# Trimming the dose of one grating line: a wrong calculation and its repair

Backscatter lowers the log-slope of the deposited energy at a line edge, which makes the linewidth more sensitive to a dose change applied to the whole pattern. The attempt on this page applies that sensitivity to a dose change on a single line, and **its answer is wrong**.

## Model and task

We take a two-Gaussian point-spread function with forward range $\alpha$, backscatter range $\beta$ and ratio $\eta$ of backscattered to forward energy:

$$f(r)=\frac{1}{\pi(1+\eta)}\left[\frac{e^{-r^2/\alpha^2}}{\alpha^2}+\eta\,\frac{e^{-r^2/\beta^2}}{\beta^2}\right].$$

The deposited energy $E$ is the convolution of $f$ with the dose pattern, so a uniform dose $D$ gives $E=D$. The grating consists of infinitely long lines of width $w$ and pitch $p$, with density $\rho=w/p$. Integrating a normalised Gaussian of range $s$ over the line centred at $x=0$ gives

$$L_s(x)=\tfrac12\left[\operatorname{erf}\frac{x+w/2}{s}-\operatorname{erf}\frac{x-w/2}{s}\right].$$

If line $k$ receives the dose $g_kD$, the scaled energy $\varepsilon=(1+\eta)E/D$ is

$$\varepsilon(x)=\sum_k g_k\left[L_\alpha(x-kp)+\eta L_\beta(x-kp)\right].\tag{1}$$

The resist has a sharp threshold $\varepsilon_{\rm th}$, and the critical dimension CD is the width of the region above it. The closed formulas below rest on two further premises:

- **Wide lines and spaces**, $\alpha\ll w$ and $\alpha\ll p-w$. Near an edge, at the outward distance $u=x-w/2$, the forward term is then $\tfrac12\operatorname{erfc}(u/\alpha)$.
- **Fine pitch**, $(\pi\beta/p)^2\gg1$. The backscatter Gaussian multiplies harmonic $m$ of the grating by $e^{-(\pi m\beta/p)^2}$, so with equal doses we keep just the mean, $\eta\rho$.

With all $g_k=1$ this leaves

$$\varepsilon(u)=\tfrac12\operatorname{erfc}(u/\alpha)+\eta\rho.\tag{2}$$

The base dose $D$ is chosen to put the edges at their drawn positions, where the forward term is at half level. Hence $\varepsilon_{\rm th}=\tfrac12+\eta\rho$.

The setting is a model of a 30 kV exposure of a grating on GaAs, with $w$ = 200 nm and $p$ = 400 nm. Voltage and substrate enter through three assumed parameters: $\alpha$ = 30 nm, $\beta$ = 2000 nm and $\eta$ = 1.2. All numerical results belong to this model and are not data on GaAs.

**Task:** widen line 0 by 6 nm by multiplying its dose by a factor $g$, leaving all other doses unchanged.

## The attempt (wrong)

**Step 1.** At the edge, Eq. (2) gives $\varepsilon=\tfrac12+\eta\rho$ and $\partial\varepsilon/\partial u=-1/(\sqrt\pi\,\alpha)$.

**Step 2.** The edge log-slope is therefore

$$\left|\frac{\partial\ln E}{\partial x}\right|=\frac{2}{\sqrt\pi\,\alpha\,(1+2\eta\rho)}.\tag{3}$$

**Step 3.** Multiplying the dose of the line by $g$ multiplies the energy at its edge by $g$, so $\delta\ln E=\ln g$.

**Step 4.** To first order each edge moves outward by $\delta\ln E$ divided by the log-slope. The two edges together give

$$\Delta{\rm CD}=S_{\rm all}\ln g,\qquad S_{\rm all}=\sqrt\pi\,\alpha\,(1+2\eta\rho).\tag{4}$$

**Step 5.** Here $S_{\rm all}$ = 117 nm, so the line needs 5.26 % more dose. **This answer is wrong.**

## The symptom

We check the answer by a direct solution: Eq. (1) is summed over 61 lines and $\varepsilon=\varepsilon_{\rm th}$ is solved for the edge, without linearising. With the dose from Step 5 on line 0, the line widens by 3.02 nm, about half of the target.

The same factor applied to every line gives 5.87 nm, close to the target. Linearisation therefore does not account for the shortfall.

A second check varies the pitch at fixed $w$ and $g$. For each pitch the base dose is reset so that the untrimmed edges lie at their drawn positions.

| Pitch (nm) | $\rho$ | $\Delta$CD from Eq. (4) (nm) | $\Delta$CD, direct, line 0 trimmed (nm) |
|---|---|---|---|
| 400 | 0.500 | 6 | 3.02 |
| 800 | 0.250 | 4.36 | 3.02 |
| 1600 | 0.125 | 3.55 | 3.02 |

Equation (4) predicts a response that depends on the density of the neighbours, while the direct solution is the same at all three pitches. The attempt has counted energy from lines whose dose did not change.

## The faulty line

**Step 3 is the faulty line.** The energy at the edge is $\tfrac12+\eta\rho$, but the part supplied by line 0 is

$$\tfrac12+\eta\rho_0,\qquad \rho_0=L_\beta(w/2)=\tfrac12\operatorname{erf}(w/\beta).$$

The remainder, $\eta(\rho-\rho_0)$, comes from the neighbours and stays fixed. To first order Step 3 should read

$$\delta\ln E=\frac{1+2\eta\rho_0}{1+2\eta\rho}\,\ln g.\tag{5}$$

In the model $\rho_0$ = 0.0562, against $\rho$ = 0.500, and the fraction in Eq. (5) is 0.516.

Steps 1 and 2 stand. Equation (4) is also correct when the whole neighbourhood is scaled, because then every term of Eq. (1) is multiplied by $g$ and $\delta\ln E=\ln g$ holds.

## The mended derivation

Set $g_0=g$ and all other $g_k=1$. Equation (1) is then the uniform grating plus $(g-1)$ times the contribution of line 0:

$$\varepsilon(u)=\tfrac12\operatorname{erfc}\frac u\alpha+\eta\rho+(g-1)\left[\tfrac12\operatorname{erfc}\frac u\alpha+\eta L_\beta\!\left(\frac w2+u\right)\right].$$

On equating this to $\varepsilon_{\rm th}=\tfrac12+\eta\rho$, the background $\eta\rho$ cancels. Solving for $g$ gives

$$g=1+\frac{\operatorname{erf}(u/\alpha)}{\operatorname{erfc}(u/\alpha)+2\eta L_\beta(w/2+u)},\qquad \Delta{\rm CD}=2u.\tag{6}$$

The pitch is absent from Eq. (6), which explains the constant last column of the table.

For small $u$ the numerator is $2u/(\sqrt\pi\,\alpha)$ and the denominator is $1+2\eta\rho_0$. The single-line sensitivity is thus

$$S_0=\left.\frac{d\,{\rm CD}}{d\ln g}\right|_{g=1}=\sqrt\pi\,\alpha\left[1+\eta\operatorname{erf}(w/\beta)\right].\tag{7}$$

Dividing Eq. (5) by the log-slope (3) and doubling for the two edges gives the same result. For $w/\beta\to0$ it reduces to $\sqrt\pi\,\alpha$, the sensitivity without backscatter.

The argument extends to scaling line 0 together with $n$ neighbours on each side. The edge slope at $g=1$ is unchanged, and the scaled part of the backscatter now comes from $2n+1$ lines. For the central line,

$$S_n=\sqrt\pi\,\alpha\,(1+2\eta\rho_n),\qquad \rho_n=\sum_{k=-n}^{n}L_\beta(w/2-kp).\tag{8}$$

Every term of the sum is positive, so $S_n$ rises from $S_0$ towards $S_{\rm all}$ as the block grows.

| $n$ | Block width $(2n+1)p/\beta$ | $\rho_n$ | $S_n$ (nm) |
|---|---|---|---|
| 0 | 0.200 | 0.0562 | 60.3 |
| 1 | 0.600 | 0.164 | 74.1 |
| 2 | 1 | 0.260 | 86.4 |
| 5 | 2.20 | 0.440 | 109 |
| 10 | 4.20 | 0.499 | 117 |
| all lines | $\infty$ | 0.500 | 117 |

In this model a block about four backscatter ranges wide brings $S_n$ within 1 % of $S_{\rm all}$.

## Size of the error

The attempt overstates the single-line sensitivity by the factor

$$\frac{S_{\rm all}}{S_0}=\frac{1+2\eta\rho}{1+\eta\operatorname{erf}(w/\beta)},$$

which is 1.94 here and tends to $1+2\eta\rho$ for $w/\beta\to0$ at fixed $\rho$. The prescribed $\ln g$ is too small by the same factor. For the target of 6 nm the three prescriptions give:

| Prescription | Extra dose on line 0 (%) | $\Delta$CD, direct (nm) |
|---|---|---|
| Eq. (4), wrong for one line | 5.26 | 3.02 |
| Eq. (7), first order | 10.5 | 5.73 |
| Eq. (6), not linearised | 11.0 | 6 |

The wrong dose leaves the line 2.98 nm too narrow. The 0.27 nm left by Eq. (7) is linearisation error, which Eq. (6) removes.

The widening $\Delta{\rm CD}$ of line 0 is plotted against the extra dose for $w$ = 200 nm, $p$ = 400 nm and the assumed $\alpha$, $\beta$ and $\eta$. Equation (4) stays close to the curve for all lines scaled, found by multiplying Eq. (2) by $g$ and solving for the edge. With only line 0 trimmed, Eqs. (6) and (7) rise about half as steeply, so the dose from Step 5 gives about half the target and Eq. (6) reaches it only at 11.0 % extra dose.

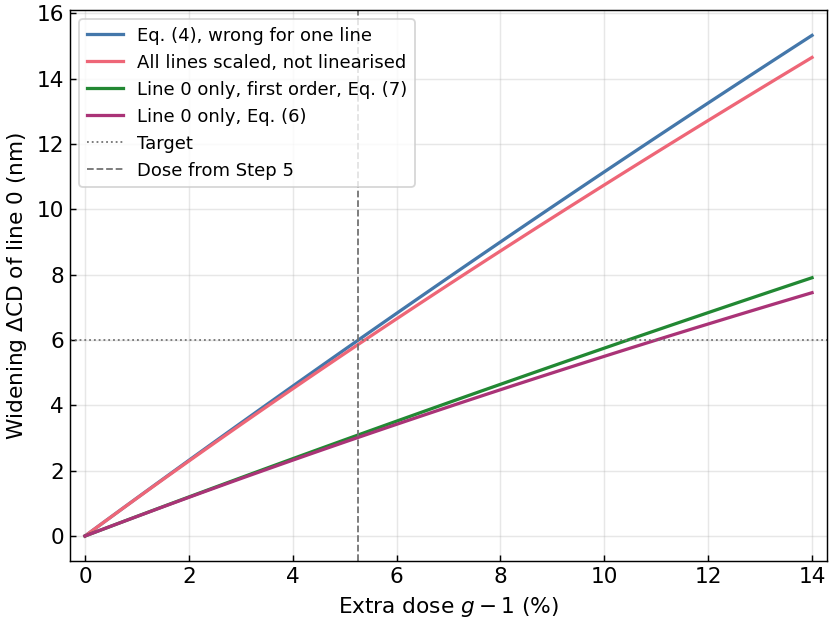

For a width tolerance $\pm t$ and a sensitivity $S$, the first-order dose latitude is $|\ln g|\le t/S$. With $t$ = 2 nm and no backscatter it is ±3.76 %. Backscatter divides the latitude of the whole grating by $1+2\eta\rho$ = 2.20, leaving ±1.71 %. A single line on a fixed background has ±3.31 %, so the slip understates its latitude by the factor 1.94.